PARITY EFFECT ON A SUPERCONDUCTING ISLAND: SOLUTION KEY

Problem

A superconducting island of volume Vol exchanges electrons with a normal-metal lead through a tunnel junction and is coupled capacitively to a gate.

(a) Find the difference F(T) between the free energies of the island with an odd and with an even number of electrons.
(b) Find the temperature T* at which the low-temperature form of F(T) reaches zero, and the behaviour of F above it.
(c) Find the widths of the odd and even steps of the Coulomb staircase.
(d) Evaluate the results for a single-electron box with E_C = 0.3 meV.

Premises and conventions

P1. The excitations of the island are independent fermionic quasiparticles with energies E = √(ξ² + Δ²), where ξ is the one-electron energy measured from the chemical potential. The gap Δ is taken as independent of temperature and of parity.

P2. Each quasiparticle operator changes the electron-number parity. An even electron number therefore goes with an even number of quasiparticles, and an odd electron number with an odd number of them.

P3. N_0 is the normal-state density of states per spin, per unit energy and per unit volume. It is constant, and the ξ integral extends from −∞ to ∞. Sums over levels are replaced by integrals, which presupposes 1/(N_0 Vol) ≪ √(Δ k_B T).

P4. The total capacitance of the island is C, and E_C = e²/(2C). With n excess electrons, counted from a state of even total number, the charging energy is E_C (n − n_g)². The gate charge is Q_g = n_g e, with its sign chosen so that increasing n_g attracts electrons. A term linear in n is absorbed in the origin of n_g.

P5. The island is in equilibrium with the lead at temperature T. The junction is weak enough for n to label the states, and the lead has no parity dependence of its own.

Abbreviations: β = 1/(k_B T) and x = Δ/(k_B T).

(a) Odd-even free-energy difference

Step 1: parity projection.

Let j run over all quasiparticle states, spin included. Define

Z₊ = Π_j (1 + e^(−βE_j)),  Z₋ = Π_j (1 − e^(−βE_j)).

When the products are multiplied out, each term belongs to one set of occupied states. A set with m quasiparticles enters Z₊ with the factor +1 and Z₋ with the factor (−1)^m. Half the sum therefore keeps the even sets, and half the difference keeps the odd sets:

Z_even = (Z₊ + Z₋)/2,  Z_odd = (Z₊ − Z₋)/2.

By definition F = F_odd − F_even = −k_B T ln(Z_odd/Z_even). With P = Z₋/Z₊ this is

F = −k_B T ln[(1 − P)/(1 + P)].

Each factor of P is (1 − e^(−βE_j))/(1 + e^(−βE_j)) = tanh(βE_j/2), so P lies between 0 and 1. Write P = e^(−2S), with S > 0. Then

(1 − e^(−2S))/(1 + e^(−2S)) = tanh S,

and hence

F = −k_B T ln tanh S,  S = ½ Σ_j ln coth(βE_j/2).  (1)

Since 0 < tanh S < 1, F is positive at every finite temperature T > 0.

Step 2: the sum as an integral.

With y = e^(−βE), coth(βE/2) = (1 + y)/(1 − y). Therefore

½ ln coth(βE/2) = artanh y = y + y³/3 + y⁵/5 + …

Each one-electron level supplies two quasiparticle states, one for each spin. By P3,

Σ_j h(E_j) = 2 N_0 Vol ∫ h(√(ξ² + Δ²)) dξ,  ξ from −∞ to ∞.

Substitute ξ = Δ sinh u, so that E = Δ cosh u and dξ = Δ cosh u du. The integrand is even in u, which gives

∫ e^(−mβE) dξ = 2Δ ∫₀^∞ cosh u e^(−mx cosh u) du = 2Δ K₁(mx),

where K₁ is the modified Bessel function. Collecting factors,

S = 4 N_0 Vol Δ [K₁(x) + K₁(3x)/3 + K₁(5x)/5 + …].  (2)

Step 3: bounds on the series.

Every y is at most e^(−x). Replacing the denominators 3, 5, … by 1 gives

y ≤ artanh y ≤ y/(1 − y²) ≤ y/(1 − e^(−2x)).

Let S₁ = 4 N_0 Vol Δ K₁(x) be the first term of (2). Summing the inequality over all states gives

S₁ ≤ S ≤ S₁/(1 − e^(−2x)).  (3)

Step 4: bounds on the Bessel function.

Put w = 2 sinh(u/2). Then cosh u = 1 + w²/2 and du = dw/√(1 + w²/4), so that

K₁(x) = e^(−x) ∫₀^∞ r(w) e^(−xw²/2) dw,  r(w) = (1 + w²/2)/√(1 + w²/4).

The factor r satisfies 1 ≤ r(w) ≤ 1 + 3w²/8. To prove this, set s = w² and compare squares:

(1 + s/2)² − (1 + s/4) = 3s/4 + s²/4 ≥ 0,
(1 + 3s/8)²(1 + s/4) − (1 + s/2)² = 5s²/64 + 9s³/256 ≥ 0.

The Gaussian integrals are

∫₀^∞ e^(−xw²/2) dw = √(π/(2x)),
∫₀^∞ w² e^(−xw²/2) dw = (1/x) √(π/(2x)).

Consequently

√(π/(2x)) e^(−x) ≤ K₁(x) ≤ √(π/(2x)) e^(−x) [1 + 3/(8x)].  (4)

Step 5: the effective number of states.

Multiply the left side of (4) by 4 N_0 Vol Δ and insert x = Δ/(k_B T). The prefactor becomes

4 N_0 Vol Δ √(π k_B T/(2Δ)) = 2 N_0 Vol √(2π Δ k_B T).

This defines

N_eff = 2 N_0 Vol √(2π Δ k_B T),  X = N_eff e^(−Δ/(k_B T)).  (5)

The factor 2 in N_eff belongs to the convention that N_0 counts one spin. Inequalities (3) and (4) combine to

X ≤ S ≤ cX,  c = [1 + 3/(8x)]/(1 − e^(−2x)).

Because −ln tanh decreases when its argument increases, (1) gives

−k_B T ln tanh(cX) ≤ F ≤ −k_B T ln tanh X.  (6)

Step 6: the low-temperature form.

For S > 0, tanh S < S. Also, d(tanh S)/dS = 1 − tanh² S ≥ 1 − S², and integration from 0 gives tanh S ≥ S − S³/3. Applied to (6), for X² < 3, these inequalities yield

Δ − k_B T ln N_eff − k_B T ln c ≤ F ≤ Δ − k_B T ln N_eff − k_B T ln(1 − X²/3).

For k_B T ≪ Δ, c tends to 1. For X ≪ 1, the last logarithm tends to 0. Under these two conditions,

F(T) ≈ Δ − k_B T ln N_eff.  (7)

The first term is the energy of the one quasiparticle that an odd island must contain. The second is the free-energy gain from the N_eff thermally weighted states open to it. Since N_eff is proportional to √T, the entropy difference belonging to (7) is −dF/dT = k_B (ln N_eff + ½).

(b) The crossover temperature

The right side of (7) is zero when X = 1, that is, when

T* = Δ/[k_B ln N_eff(T*)].  (8)

This is an implicit equation, because N_eff depends on temperature. Both factors of X in (5) increase with T, and X runs from 0 to ∞. Equation (8) therefore has one solution.

To find it, set z = Δ/(k_B T*) and a = 2 N_0 Vol Δ √(2π). Then N_eff(T*) = a/√z, and X = 1 becomes

e^z √z = a, or 2z e^(2z) = 2a².

The Lambert function W solves W e^W = 2a², so 2z = W(2a²) and

T* = 2Δ/[k_B W(16π (N_0 Vol Δ)²)].  (9)

The free-energy difference itself does not vanish at T*, since (1) is positive. Inequality (6) with X = 1 gives F(T*) ≤ −k_B T* ln tanh 1.

Above T*, X exceeds 1. Writing −ln tanh X as 2 artanh(e^(−2X)) turns the upper bound in (6) into

F ≤ 2 k_B T artanh(e^(−2X)) ≤ 2 k_B T e^(−2X)/(1 − e^(−4X)).

The parity effect is thus suppressed exponentially in X. T* marks a crossover, and F does not change sign there.

(c) Widths of the staircase steps

Step 7: weights of the charge states.

By P4 and P5, the probability of n excess electrons is proportional to e^(−βE_C(n − n_g)²) Z_even for even n, and to the same exponential times Z_odd for odd n. After removal of the common factor Z_even, the weight is e^(−βG_n) with

G_n = E_C (n − n_g)² for even n,
G_n = E_C (n − n_g)² + F for odd n.

Step n of the staircase is defined as the range of n_g in which n is the most probable number. Its edges are points of equal G.

Step 8: edges.

Take n_g between the even numbers 2k and 2k + 2. Among odd states, 2k + 1 is the nearest to n_g and has the lowest G. Among even states, the lowest is 2k or 2k + 2. Two comparisons therefore decide:

G_(2k+1) − G_(2k) = E_C (4k + 1 − 2n_g) + F,
G_(2k+2) − G_(2k+1) = E_C (4k + 3 − 2n_g) − F.

Setting each difference to zero gives the edges

even to odd: n_g = 2k + ½ + F/(2E_C),
odd to even: n_g = 2k + 3/2 − F/(2E_C).  (10)

The odd state is the most probable between these edges. The interval has positive length when F < E_C.

Step 9: widths.

Subtracting the edges in (10) and multiplying by e gives the odd width. The even step 2k begins at the preceding odd-to-even edge, n_g = 2k − ½ − F/(2E_C), and ends at the even-to-odd edge in (10). Hence, for F < E_C,

odd width = e (1 − F/E_C),
even width = e (1 + F/E_C).  (11)

The two widths add up to 2e, the period in gate charge. For F ≥ E_C no odd state is the single most probable one. The even steps then meet at odd integer n_g and have width 2e.

(d) Numerical illustration

The Al single-electron box is represented by a model island with E_C = 0.3 meV at T = 0.1 K. The island measures 2000 nm × 100 nm × 30 nm. The gap Δ = 0.2 meV and the density of states N_0 = 15 eV⁻¹ nm⁻³ per spin are assumed parameters, so the results below are those of the model.

Conditions. The thermal energy is k_B T = 0.00862 meV, which gives x = 23.2. The level spacing 1/(N_0 Vol) = 1.11 × 10⁻⁵ meV is to be compared with √(Δ k_B T) = 0.0415 meV, as P3 requires.

Free energy. Equation (5) gives N_eff = 1.87 × 10⁴ and X = 1.56 × 10⁻⁶. With ln N_eff = 9.84, equation (7) gives

F = Δ − k_B T ln N_eff = 0.1152 meV.

As a check, numerical integration of the first term of (2), inserted in (1), gives 0.1151 meV.

Crossover. Equation (9) gives T* = 0.227 K. The chosen temperature lies below it. At T*, F is at most 0.00532 meV.

How far does the low-temperature form (7) follow F as the island warms through T*? The plot compares (7) with F from (1), using the first term of (2) for S, at fixed Δ = 0.2 meV, N_0 = 15 eV⁻¹ nm⁻³ and Vol = 6.00 × 10⁶ nm³. The curves nearly coincide at low temperature and separate near T*, above which (7) becomes negative while F stays positive and approaches zero.

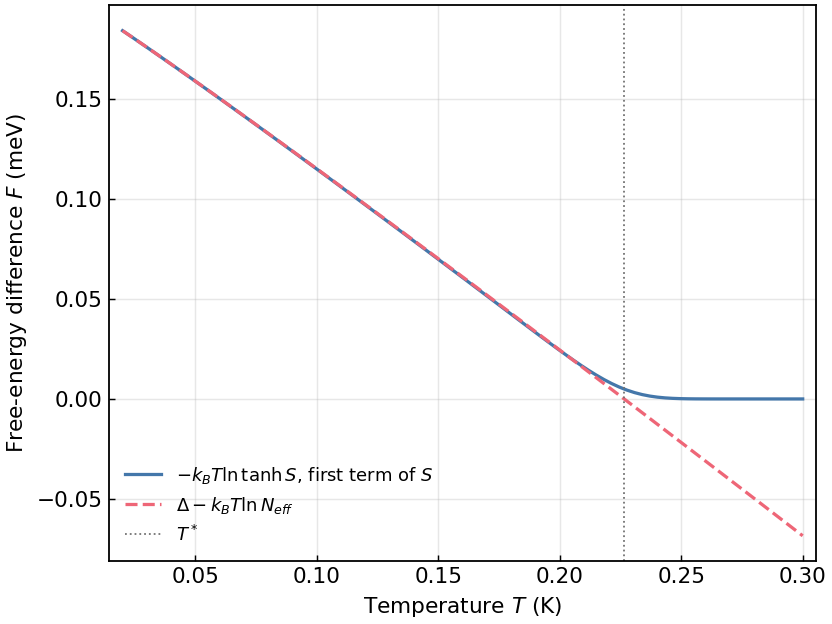

Staircase. The ratio F/E_C = 0.384 is below 1, so odd steps are present. For k = 0, the odd step extends from n_g = 0.692 to n_g = 1.31. The widths are

odd: 0.616 e,
even: 1.38 e.